\section*{Premises and conventions}

I work in atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$) with a fixed nucleus of charge $Z$, one non-relativistic electron without spin coupling, and a static uniform field of strength $F$ along the $x$ axis:
\begin{equation}
H_Z(F)=\tfrac12\mathbf p^2-\frac{Z}{r}+Fx .
\label{eq:H}
\end{equation}
I treat $Z=1$ first and write $H=H_1$. The ground level has the perturbation series
\begin{equation}
E(F)\sim\sum_{N\ge 0}E_NF^N,\qquad E_0=-\tfrac12 .
\label{eq:series}
\end{equation}
The reflection $x\to-x$ turns $H(F)$ into $H(-F)$, so $E_N=0$ for odd $N$. I want $E_N$ for large even $N$, and I start from three premises.

\textbf{(a) Analyticity.} There is a radius $F_0>0$ such that, for $0<|F|<F_0$ and $\operatorname{Im}F>0$, the ground level continues to a simple eigenvalue $E(F)$ of $H(F)$. It is analytic and bounded in this half-disc, has continuous boundary values for $0<|F|\le F_0$, and is the one eigenvalue that tends to $-\tfrac12$ as $F\to0$. Equation~\eqref{eq:series} is its asymptotic expansion as $F\to0$ along the positive imaginary axis.

\textbf{(b) Resonance.} For real $F>0$ the boundary value is the decaying resonance
\begin{equation}
E(F+i0)=E_{\rm r}(F)-\tfrac{i}{2}\Gamma(F),
\label{eq:res}
\end{equation}
where the time factor is $e^{-iEt}$, so the probability decays as $e^{-\Gamma t}$.

\textbf{(c) Ionisation rate.} As $F\to0^+$,
\begin{equation}
\Gamma(F)=\frac4F\,e^{-2/(3F)}\left[1-\frac{107}{12}F+O(F^2)\right].
\label{eq:rate}
\end{equation}

\section*{Step 1: the discontinuity in the variable $F^2$}

I first need the boundary value at negative $F$. Complex conjugation of $H(F)\psi=E(F)\psi$ gives an eigenvalue $E(F)^*$ of $H(F^*)$. A reflection of $x$ then makes it an eigenvalue of $H(-F^*)$, and $-F^*$ lies in the upper half-plane again. This eigenvalue tends to $-\tfrac12$, so premise (a) identifies it with the continued ground level:
\begin{equation}
E(-F^*)=E(F)^* .
\label{eq:sym}
\end{equation}
The identification holds for small $|F|$ and extends to the whole half-disc by analytic continuation.

Now I set $w=F^2$ and $\mathcal E(w)=E(F)$. The upper half-disc maps one-to-one onto the disc $|w|<F_0^2$ cut along its positive radius. The upper lip of the cut is $F>0$ and the lower lip is $F<0$. From \eqref{eq:res} and \eqref{eq:sym}, for $0<s<F_0^2$,
\begin{equation}
\mathcal E(s+i0)-\mathcal E(s-i0)=-i\,\Gamma(\sqrt s).
\label{eq:disc}
\end{equation}

\section*{Step 2: coefficients as moments of the rate}

I apply Cauchy's formula at a point $w$ of the cut disc. The contour runs counterclockwise around the circle $C$ of radius $F_0^2$, inward along the lower lip, around the origin, and outward along the upper lip. Since $\mathcal E$ is bounded, the small arc around the origin contributes nothing as its radius shrinks to zero. With \eqref{eq:disc},
\begin{equation}
\mathcal E(w)=\frac1{2\pi i}\int_C\frac{\mathcal E(s)}{s-w}\,ds
-\frac1{2\pi}\int_0^{F_0^2}\frac{\Gamma(\sqrt s)}{s-w}\,ds .
\label{eq:cauchy}
\end{equation}

To read off the coefficient of $w^n$, I use the finite geometric sum
\begin{equation}
\frac1{s-w}=\sum_{k=0}^{n}\frac{w^k}{s^{k+1}}+\frac{w^{n+1}}{s^{n+1}(s-w)} .
\label{eq:geom}
\end{equation}
The positive imaginary $F$ axis corresponds to $w<0$. There $s-w\ge s$ on the cut, so the remainder of the cut integral is at most
\begin{equation}
\frac{|w|^{n+1}}{2\pi}\int_0^{F_0^2}\frac{\Gamma(\sqrt s)}{s^{n+2}}\,ds .
\end{equation}
This integral is finite, because the exponential in \eqref{eq:rate} suppresses every inverse power of $s$ at the origin. The circle integral is analytic at $w=0$ and has an ordinary Taylor series. Equation~\eqref{eq:cauchy} therefore yields an asymptotic power series for $w\to0^-$. The coefficients of such a series are unique, so they are the $E_{2n}$. With $N=2n$, $s=F^2$ and $ds=2F\,dF$,
\begin{equation}
E_N=-\frac1\pi\int_0^{F_0}\frac{\Gamma(F)}{F^{N+1}}\,dF+a_N,
\qquad |a_N|\le M F_0^{-N},
\label{eq:moment}
\end{equation}
where $M$ is the maximum of $|\mathcal E|$ on $C$, its two end values included.

\section*{Step 3: the integral at large $N$}

Let $a=\tfrac23$. Inserting \eqref{eq:rate} into \eqref{eq:moment} leaves integrals with $k=0,1,2$. The substitution $t=1/F$ gives
\begin{equation}
J_k=\int_0^{F_0}F^{k-N-2}e^{-a/F}\,dF
=\int_{1/F_0}^{\infty}t^{N-k}e^{-at}\,dt .
\end{equation}
Extending the lower limit to zero produces a gamma integral:
\begin{equation}
J_k=\frac{(N-k)!}{a^{N-k+1}}-\delta_k,\qquad
0\le\delta_k\le\frac{F_0^{-(N-k+1)}}{N-k+1}.
\label{eq:Jk}
\end{equation}
The bound on $\delta_k$ follows from $e^{-at}\le1$. Both $\delta_k$ and $a_N$ grow at most like a fixed number to the power $N$. Divided by $N!/a^{N+1}$, they vanish faster than any inverse power of $N$.

The $O(F^2)$ term in \eqref{eq:rate} is bounded by $KF^2$ on $(0,F_0]$ with some constant $K$: near zero by premise (c), and on the rest of the interval by continuity. Its integral is thus at most $KJ_2$, and $J_2/J_0=O(N^{-2})$. Collecting the terms,
\begin{equation}
E_N=-\frac4\pi\left[\frac{N!}{a^{N+1}}-\frac{107}{12}\frac{(N-1)!}{a^N}
+O\!\left(\frac{(N-2)!}{a^{N-1}}\right)\right].
\end{equation}
I take out $N!/a^{N+1}$. The prefactor becomes $4/(\pi a)=6/\pi$, and the correction becomes $\frac{107}{12}\cdot\frac aN=\frac{107}{18N}$. For even $N\to\infty$,
\begin{equation}
\boxed{\;E_N=-\frac6\pi\left(\frac32\right)^N N!
\left[1-\frac{107}{18N}+O(N^{-2})\right]\;}
\label{eq:result}
\end{equation}

The factorial makes the radius of convergence of \eqref{eq:series} zero. All sufficiently high even coefficients are negative, so the terms do not alternate for real $F$. In the variable $w=F^2$ they alternate on the negative axis, which is the side away from the cut.

\section*{Step 4: nuclear charge $Z$}

With $\mathbf r=\boldsymbol\rho/Z$ the momentum becomes $\mathbf p=Z\mathbf p_\rho$, and \eqref{eq:H} turns into
\begin{equation}
H_Z(F)=Z^2\left[\tfrac12\mathbf p_\rho^2-\frac1\rho+\frac{F}{Z^3}\,x_\rho\right].
\end{equation}
The bracket is the hydrogen Hamiltonian at the scaled field $f=F/Z^3$. Hence
\begin{equation}
E^{(Z)}(F)=Z^2E(F/Z^3),\qquad E_N^{(Z)}=Z^{2-3N}E_N .
\label{eq:scale}
\end{equation}
Let $T_N^{(Z)}=E_N^{(Z)}F^N$ be the energy term of order $N$. Dropping the $O(N^{-2})$ part of \eqref{eq:result}, I get the two-term estimate
\begin{equation}
T_N^{(Z)}\simeq-\frac{6Z^2}{\pi}\left(\frac{3f}{2}\right)^N N!
\left[1-\frac{107}{18N}\right],
\label{eq:term}
\end{equation}
and the ratio of neighbouring even terms in the same estimate is
\begin{equation}
R_N^{(Z)}=\frac{T_{N+2}^{(Z)}}{T_N^{(Z)}}
=\left(\frac{3f}{2}\right)^2(N+1)(N+2)\,
\frac{1-\frac{107}{18(N+2)}}{1-\frac{107}{18N}} .
\label{eq:ratio}
\end{equation}

\section*{Numerical illustration: Li$^{2+}$ and Be$^{3+}$}

I put both ions in the same static field of 500 V/nm and look at order $N=$ 20. The atomic unit of field is $E_{\rm h}/(e a_0)$, so $F=$ 0.972 in atomic units. Equation~\eqref{eq:result} without its $O(N^{-2})$ part gives the hydrogen coefficient $E_N\simeq$ −1.09 × 10²² atomic units. Equations \eqref{eq:term} and \eqref{eq:ratio} then give:

\begin{center}
\begin{tabular}{lcccc}
ion & $Z$ & $f=F/Z^3$ & $T_N^{(Z)}$ (eV) & $R_N^{(Z)}$\\
\hline
Li$^{2+}$ & 3 & 0.0360 & −3.58 × 10⁻⁵ & 1.40\\
Be$^{3+}$ & 4 & 0.0152 & −2.03 × 10⁻¹² & 0.249
\end{tabular}
\end{center}

By \eqref{eq:scale} the Be$^{3+}$ term equals the Li$^{2+}$ term times $(3/4)^{3N-2}$, which is 5.67 × 10⁻⁸. In the two-term estimate, the Li$^{2+}$ series is already growing from this order to the next even one, since $R_N^{(3)}>1$. The Be$^{3+}$ series is still falling there, since $R_N^{(4)}<1$.

Step 4 supplies the two-term estimate \eqref{eq:term}, whose magnitude is plotted against $N$ for both ions at the fixed field of 500 V/nm; the curves are guides through the even orders, which alone carry meaning. The Li$^{2+}$ curve has already passed its minimum at $N=$ 20, while the Be$^{3+}$ curve keeps falling to more than twice that order before it too turns upward.

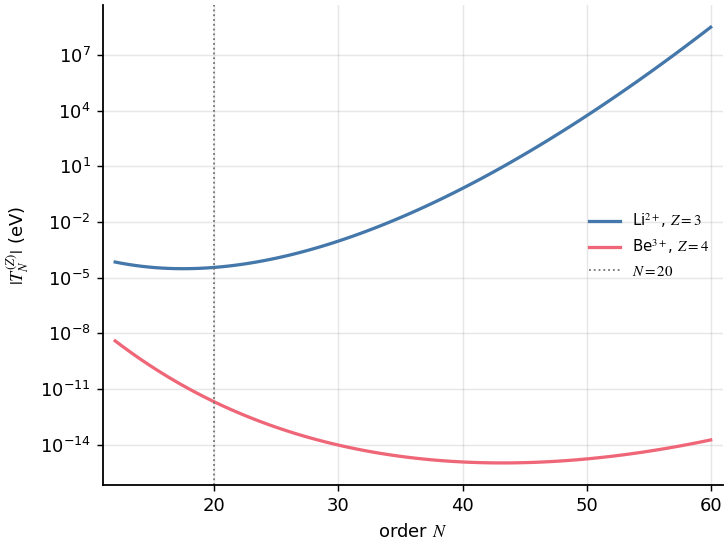

